## Boron profile from the RC tail of a 1 kV BF₃ plasma-doping pulse

I pulse a wafer in a BF₃ plasma. Each pulse holds the bias magnitude at $V_0$ = 1 kV for $t_p$ = 20 µs. The bias then decays as $V=V_0e^{-t/T}$ with $T$ = 5 µs, until a switch sets it to zero at $V_f$ = 100 V. The ion current density is 1 mA/cm² throughout plateau and tail, and I apply $N$ = 2000 pulses.

For the model, take:

- singly charged ions of one species, each arriving with energy $eV(t)$ and bringing one boron atom, which receives a fixed fraction of that energy;
- a boron projected range proportional to (energy)$^m$, with assumed $m$ = 0.8 and an assumed range $R_0$ = 5 nm at full bias;
- no straggle, sputtering, diffusion or boron loss, and no implantation after the switch acts.

1. Which depths does the tail dope, and what concentration does it give at $x$ = 2 nm?
2. What boron dose does the tail add, and what fraction of the total is it?

---

## Answer

**From time to depth.** The boron energy is proportional to $V$, so an ion arriving at time $t$ after the plateau leaves its boron at

$$x(t)=R_0\left(\frac{V}{V_0}\right)^m=R_0e^{-mt/T},\qquad \left|\frac{dx}{dt}\right|=\frac{m\,x}{T}.$$

Let $J$ be the ion flux, in ions per area and time. The $J\,dt$ atoms per area that arrive during $dt$ fill a layer of thickness $|dx|$. One pulse therefore contributes $J/|dx/dt|$, and $N$ identical pulses give

$$\boxed{C(x)=\frac{NJT}{m\,x}},\qquad R_f\le x\le R_0,\qquad R_f=R_0\left(\frac{V_f}{V_0}\right)^m.$$

Outside this interval the tail contributes nothing. The plateau atoms all stop at $R_0$ and are counted separately.

**1. Depths and concentration.** The shallow limit is

$R_f$ = (5 nm) × (100 V / 1000 V)^0.8 = 0.792 nm,

so the tail dopes from 0.792 nm to 5 nm, and the requested depth lies inside. Dividing the current density by the elementary charge gives the flux:

$J$ = (0.00100 A cm⁻²) / (1.602 × 10⁻¹⁹ C) = 6.24 × 10¹⁵ cm⁻² s⁻¹.

At $x$ = 2 nm,

$C$ = 2000 × (6.24 × 10¹⁵ cm⁻² s⁻¹) × (5.00 × 10⁻⁶ s) / [0.8 × (2.00 × 10⁻⁷ cm)]

**$C$ = 3.90 × 10²⁰ cm⁻³.**

The boron concentration is highest at the shallow end of the tail's profile and falls steadily towards $R_0$, steeply at first and then more gently. The curve is $C(x)$ within the doped interval, for $N$ = 2000 pulses, an ion current density of 1 mA/cm², $T$ = 5 µs and $m$ = 0.8; the vertical line marks $x$ = 2 nm.

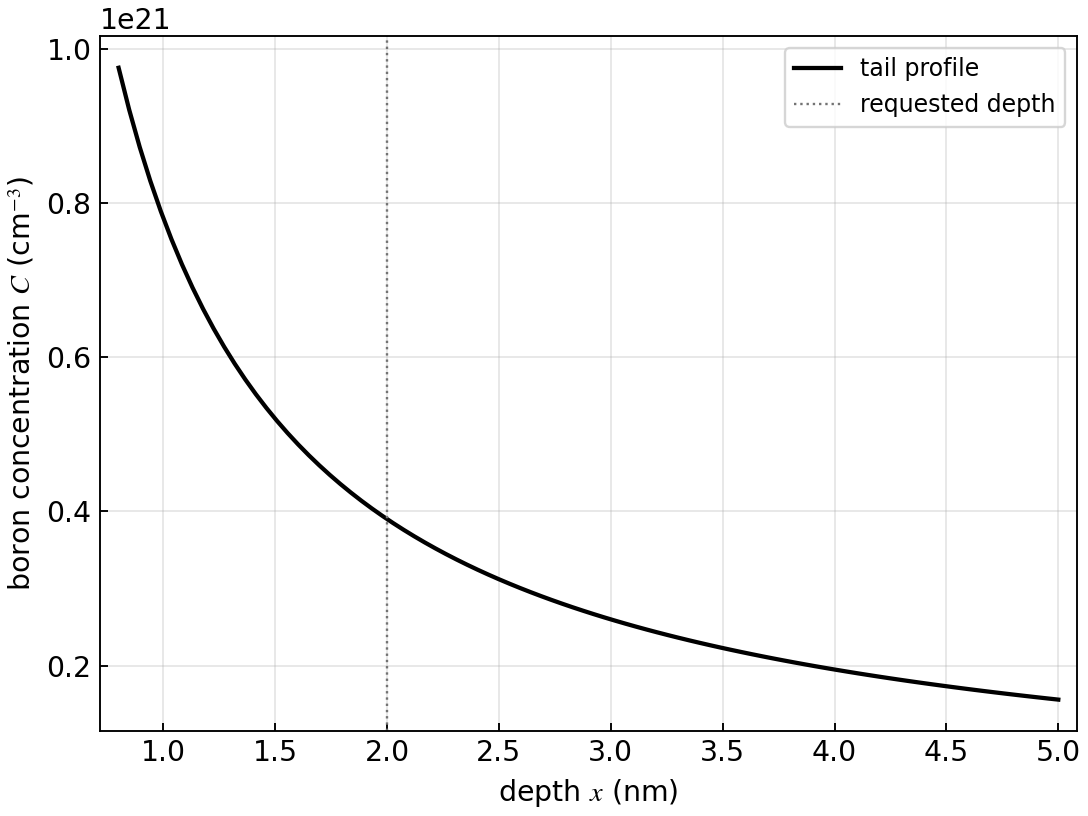

**2. Dose.** Integrating the profile over depth gives

$$D_{\text{tail}}=\int_{R_f}^{R_0}\frac{NJT}{m\,x}\,dx=\frac{NJT}{m}\ln\frac{R_0}{R_f}=NJT\ln\frac{V_0}{V_f}.$$

This equals $NJt_f$, where $t_f=T\ln(V_0/V_f)$ = 11.5 µs is the tail's duration, so every arriving boron atom is accounted for. Numerically,

$D_{\text{tail}}$ = 2000 × (6.24 × 10¹⁵ cm⁻² s⁻¹) × (1.15 × 10⁻⁵ s) = **1.44 × 10¹⁴ cm⁻²**.

The plateau adds $NJt_p$ = 2.50 × 10¹⁴ cm⁻². The tail's share of the total is

$$\frac{D_{\text{tail}}}{D_{\text{tail}}+NJt_p}=\frac{t_f}{t_f+t_p},$$

which is **36.5 %**.

The assumed $R_0$ and $m$ cancel from the dose and from this share.